# Full-melt fluence in excimer-laser annealing: a wrong threshold and its repair

**The attempt in Section 2 is wrong.** It keeps the reflectivity of the solid for the whole pulse, although the melt reflects more strongly, and so it gives too low a threshold.

## 1. Model and conventions

A film of thickness $d$ on thick oxide starts at temperature $T_0$. It receives a pulse of duration $\tau$ and incident fluence $F$. All energies are per unit area. The full-melt threshold is the fluence at which the last solid melts at $t=\tau$.

Premises:

1. The pulse is laterally uniform and has constant intensity $I=F/\tau$ for $0<t<\tau$. Heat flows along the depth $z$.
2. The film is opaque, has one temperature $T$ through its thickness and loses no heat through its free face. Its thickness, density $\rho$ and specific heat $c$ are constant.
3. The film melts at a single temperature $T_m$, with latent heat $H$ per mass, and does not crystallise during the pulse. Liquid forms first at the illuminated face.
4. The reflectivity is $R_s$ while the film is wholly solid and $R_l>R_s$ as soon as it carries liquid.
5. The oxide is a half-space in perfect thermal contact with the film. Its conductivity $k$ and heat capacity per volume $C_{ox}$ are constant, and its effusivity is $e=\sqrt{kC_{ox}}$.

Notation:

$$\theta=T-T_0,\qquad \Delta T=T_m-T_0,\qquad C=d\rho c,\qquad \Lambda=d\rho H,$$

$$A_s=1-R_s,\qquad A_l=1-R_l .$$

The setting is 50 nm of amorphous Ge on oxide at 300 K under a KrF pulse of 25 ns. The material parameters below are assumed. They define a model of that stack, and every result belongs to the model.

| Assumed parameter | Value |
|---|---|
| Film density $\rho$ | 5000 kg/m³ |
| Film specific heat $c$ | 400 J/(kg K) |
| Melting temperature $T_m$ | 1000 K |
| Latent heat $H$ | 400 kJ/kg |
| Reflectivity of the solid $R_s$ | 0.45 |
| Reflectivity of the liquid $R_l$ | 0.60 |
| Oxide conductivity $k$ | 1.5 W/(m K) |
| Oxide heat capacity $C_{ox}$ | 1.5 J/(cm³ K) |

These give an effusivity of 1500 J/(m² K s$^{1/2}$), a sensible heat $C\Delta T$ of 7 mJ/cm² and a latent heat $\Lambda$ of 10 mJ/cm².

## 2. The attempt (wrong)

**Step 1: heat drawn by the oxide.** Let a tilde denote the Laplace transform in time, with variable $p$. The heat equation in the oxide, with diffusivity $\kappa=k/C_{ox}$, has the bounded solution $\tilde\theta\exp(-z\sqrt{p/\kappa})$, where $z=0$ is the interface. The flux into the oxide is then $\tilde j=e\sqrt p\,\tilde\theta$, and its time integral is $\tilde Q=e\tilde\theta/\sqrt p$. Since $1/\sqrt p$ is the transform of $1/\sqrt{\pi t}$, the convolution theorem gives

$$Q(t)=\frac{e}{\sqrt\pi}\int_0^t\frac{\theta(t')\,dt'}{\sqrt{t-t'}} .\tag{1}$$

A film raised to $T_m$ at once and held there for a time $t$ loses $Q=2e\Delta T\sqrt{t/\pi}$.

**Step 2: heating of the solid.** Before melting, $C\dot\theta=A_sI-j$ with $\theta(0)=0$. With $t_c=(C/e)^2$, here 4.44 ns, the transform is

$$\tilde\theta=\frac{A_sI}{C\,p\,\sqrt p\,\bigl(\sqrt p+t_c^{-1/2}\bigr)} .$$

Define

$$w(y)=\exp(y)\,\operatorname{erfc}\sqrt y,\qquad g(y)=\int_0^y w(y')\,dy'=2\sqrt{y/\pi}-1+w(y).$$

The transform of $w(t/t_c)$ is $1/[\sqrt p\,(\sqrt p+t_c^{-1/2})]$, and division by $p$ integrates over time. Hence

$$\theta(t)=\frac{A_sI\,t_c}{C}\,g(t/t_c),\qquad j(t)=A_sI\,[1-w(t/t_c)] .\tag{2}$$

Because $w>0$, the temperature rises steadily. Melting begins at the time $t_1$ at which $\theta=\Delta T$, so fluence and onset time are tied by

$$F=\frac{C\Delta T\,\tau}{A_s\,t_c\,g(t_1/t_c)} .\tag{3}$$

**Step 3: hold time.** From $t_1$ to $\tau$ solid and liquid coexist, and $\theta=\Delta T$. Insert this history in (1) and write the result as $Q(\tau)=2e\Delta T\sqrt{t_h/\pi}$. This defines the equivalent time at the melting point:

$$\sqrt{t_h}=\sqrt{\tau-t_1}+\frac{1}{2g(t_1/t_c)}\int_0^{t_1}\frac{g(t'/t_c)\,dt'}{\sqrt{\tau-t'}} .\tag{4}$$

Inside the integral $0<g(t'/t_c)<g(t_1/t_c)$, so $\tau-t_1<t_h<\tau$.

**Step 4: energy needed.** Full melting at $t=\tau$ takes the sensible heat, the latent heat and the loss to the oxide:

$$E=d\rho\,[c\Delta T+H]+2e\Delta T\sqrt{t_h/\pi} .\tag{5}$$

**Step 5: energy supplied.** "The film is solid when the pulse arrives, so it absorbs the fraction $1-R_s$ of the fluence":

$$(1-R_s)\,F_{\rm w}=E\qquad\text{(wrong)}.\tag{6}$$

The subscript w marks values from this attempt. With (3), (4) and (5), line (6) is one equation for $t_1$. Its numerical solution puts the onset at 12.3 ns, with a hold time of 19.6 ns and a required energy $E_{\rm w}$ of 33.6 mJ/cm².

**Wrong answer:** a threshold $F_{\rm w}$ of 61.1 mJ/cm².

## 3. The symptom

**The answer ignores the melt's optics.** $R_l$ appears nowhere in (3) to (6). Put $R_l=1$. By premise 4 no light then enters a film that carries liquid, while the oxide keeps drawing heat. The liquid cannot grow at any fluence. Line (6) still predicts full melting at the same finite $F_{\rm w}$.

**The energy does not balance.** By the attempt's own onset time, the surface is liquid for 51 % of the pulse. Add up where the light goes at $F_{\rm w}$, using premise 4 for the reflected part and the attempt's claims for the rest.

| Item | Energy (mJ/cm²) |
|---|---|
| Reflected by the solid, $R_sIt_1$ | 13.49 |
| Reflected by the liquid, $R_lI(\tau-t_1)$ | 18.66 |
| Sensible heat, $C\Delta T$ | 7.00 |
| Latent heat, $\Lambda$ | 10.00 |
| Heat in the oxide, $Q(\tau)$ | 16.60 |
| Sum | 65.75 |
| Incident, $F_{\rm w}$ | 61.08 |

More energy is spent than arrives. By (6) the three heat entries add up to $(1-R_s)F_{\rm w}$, so the excess is

$$D=(R_l-R_s)\,F_{\rm w}\left(1-\frac{t_{1,\rm w}}{\tau}\right),\tag{7}$$

which is 4.66 mJ/cm². It is proportional to the jump in reflectivity and to the time spent with a liquid surface. That points to the optical input after $t_1$.

## 4. The faulty line

The fault is line (6). The absorbed energy is

$$E_{\rm abs}=\int_0^\tau[1-R(t)]\,I\,dt ,$$

and (6) takes $1-R$ out of the integral at its initial value. The latent heat is taken up entirely after $t_1$, when the reflectivity is $R_l$.

The other lines stand. Equations (2) and (3) describe the time before melting, where $R_s$ is correct. Equations (1), (4) and (5) are statements about heat and contain no reflectivity. Their numerical values change, because the correct fluence has a different $t_1$.

## 5. The mended derivation

**Absorbed energy.** Split the integral at $t_1$:

$$E_{\rm abs}=A_sIt_1+A_lI(\tau-t_1)=(1-\bar R)\,F,$$

$$\bar R=R_s\,\frac{t_1}{\tau}+R_l\left(1-\frac{t_1}{\tau}\right).\tag{8}$$

Thus $\bar R$ is the reflectivity averaged over the incident energy.

**Threshold.** Setting $E_{\rm abs}=E$ gives

$$\boxed{(1-\bar R)\,F_{\rm th}=d\rho\,[c(T_m-T_0)+H]+2e\,(T_m-T_0)\sqrt{t_h/\pi}}\tag{9}$$

Here $F_{\rm th}$, $t_h$ and $\bar R$ depend on $t_1$ through (3), (4) and (8), so (9) is again one equation for $t_1$. As $t_1\to0$ its left side diverges and its right side stays bounded. At $t_1=\tau$ the left side equals $C\Delta T+Q(\tau)$ and falls short by $\Lambda$. By continuity a root lies between.

**Condition for the liquid to persist.** Equations (4) and (8) take the film to stay at $T_m$ with a liquid surface from $t_1$ onward. The absorbed flux drops at $t_1$, so this has to be checked. The molten fraction $\phi$ obeys

$$\Lambda\,\dot\phi=A_lI-j(t),\qquad \phi(t_1)=0 .\tag{10}$$

Write $\tilde j=(e/\sqrt p)\,p\tilde\theta$ and use $\dot\theta=0$ after $t_1$:

$$j(t)=\frac{e}{\sqrt\pi}\int_0^{t_1}\frac{\dot\theta(t')\,dt'}{\sqrt{t-t'}},\qquad t\ge t_1 .$$

Since $\dot\theta>0$ in the integral, $j$ falls after $t_1$. The liquid therefore grows for the rest of the pulse if $A_lI>j(t_1)$. By (2) this reads

$$\frac{A_l}{A_s}>1-w(t_1/t_c).\tag{11}$$

Equation (9) holds under premises 1 to 5 together with (11).

**Stage-by-stage form.** The energy balances of the two stages are

$$A_sIt_1=C\Delta T+Q(t_1),\qquad A_lI(\tau-t_1)=\Lambda+Q(\tau)-Q(t_1).$$

Divide each by its absorptance and add:

$$F_{\rm th}=\frac{C\Delta T+Q(t_1)}{1-R_s}+\frac{\Lambda+Q(\tau)-Q(t_1)}{1-R_l} .\tag{12}$$

Each part of the heat is divided by the absorptance in force while it is supplied.

**Limits.** For $R_l=R_s$, (9) reduces to (6). For an insulating substrate, $e\to0$, the losses vanish and (12) becomes

$$F_{\rm th}=d\rho\left[\frac{c\,\Delta T}{1-R_s}+\frac{H}{1-R_l}\right].$$

This diverges as $R_l\to1$, as the mirror argument of Section 3 demands.

## 6. Size of the error

For the model film of 50 nm under the 25 ns pulse:

| Quantity | Wrong, from (6) | Mended, from (9) |
|---|---|---|
| Onset of melting $t_1$ (ns) | 12.3 | 9.2 |
| Hold time $t_h$ (ns) | 19.6 | 21.0 |
| Reflectivity used | 0.450 | 0.545 |
| Loss to the oxide (mJ/cm²) | 16.6 | 17.2 |
| Energy needed $E$ (mJ/cm²) | 33.6 | 34.2 |
| **Threshold (mJ/cm²)** | **61.1** | **75.0** |

Condition (11) is met: $A_l/A_s$ is 0.727, and the right side is 0.668 at the mended threshold. In (12) the solid stage takes 27.6 mJ/cm² of incident fluence and the melting stage 47.5 mJ/cm².

**The wrong threshold is too low by 14.0 mJ/cm², or 18.6 % of the correct value.** Dividing (6) by (9) separates two causes:

$$\frac{F_{\rm w}}{F_{\rm th}}=\left[1-\frac{R_l-R_s}{1-R_s}\left(1-\frac{t_1}{\tau}\right)\right]\frac{E_{\rm w}}{E},$$

with $t_1$ and $E$ taken at the mended threshold. The bracket, 0.827, is the direct effect of the extra reflection. The second factor, 0.984, arises because the stronger pulse brings the film to $T_m$ earlier and so loses more heat to the oxide. The bracket accounts for most of the error.

**What a pulse at the wrong threshold does.** At $F_{\rm w}$ the right side of (11) is 0.703, so the liquid persists there too. The temperature history is that of the attempt, and the sensible heat and the loss to the oxide are unchanged. The whole shortfall (7) comes out of the latent heat:

$$\phi(\tau)=1-\frac{D}{\Lambda} .$$

The pulse melts 53 % of the film and leaves 23 nm solid. The relative error in molten thickness exceeds that in fluence, because the shortfall is measured against $\Lambda$, which is 30 % of $E_{\rm w}$.

**Using the liquid's reflectivity throughout is no repair.** With one constant absorptance, (3) and (6) contain it through its product with $F$. Replacing $A_s$ by $A_l$ in both leaves $t_1$ and $E_{\rm w}$ unchanged and gives the fluence $E_{\rm w}/A_l$. This is 84.0 mJ/cm², too high by 11.9 %.

**Dependence on the jump in reflectivity.** The table solves (9) for two smaller assumed values of $R_l$ and for the original one, with the other parameters fixed. Condition (11) holds in each row, and $F_{\rm w}$ is the same for all three.

| Assumed $R_l$ | $F_{\rm th}$ (mJ/cm²) | $1-F_{\rm w}/F_{\rm th}$ (%) |
|---|---|---|
| 0.50 | 64.6 | 5.5 |
| 0.55 | 69.1 | 11.6 |
| 0.60 | 75.0 | 18.6 |

Across these rows the error of (6) grows with $R_l-R_s$.

The three estimates of the threshold meet at $R_l=R_s$ and fan out as the melt becomes more reflective. They are plotted against $R_l$ for the 50 nm film and the 25 ns pulse, with $R_s$ held at 0.45. The attempt stays flat at 61.1 mJ/cm², the estimate $E_{\rm w}/A_l$ that uses the liquid's reflectivity throughout rises too steeply, and the mended threshold $F_{\rm th}$ runs between them.

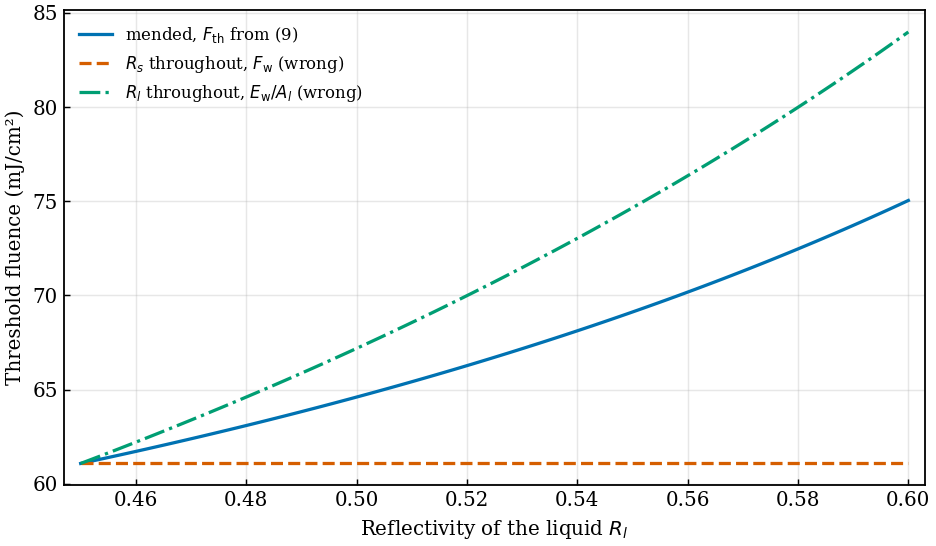

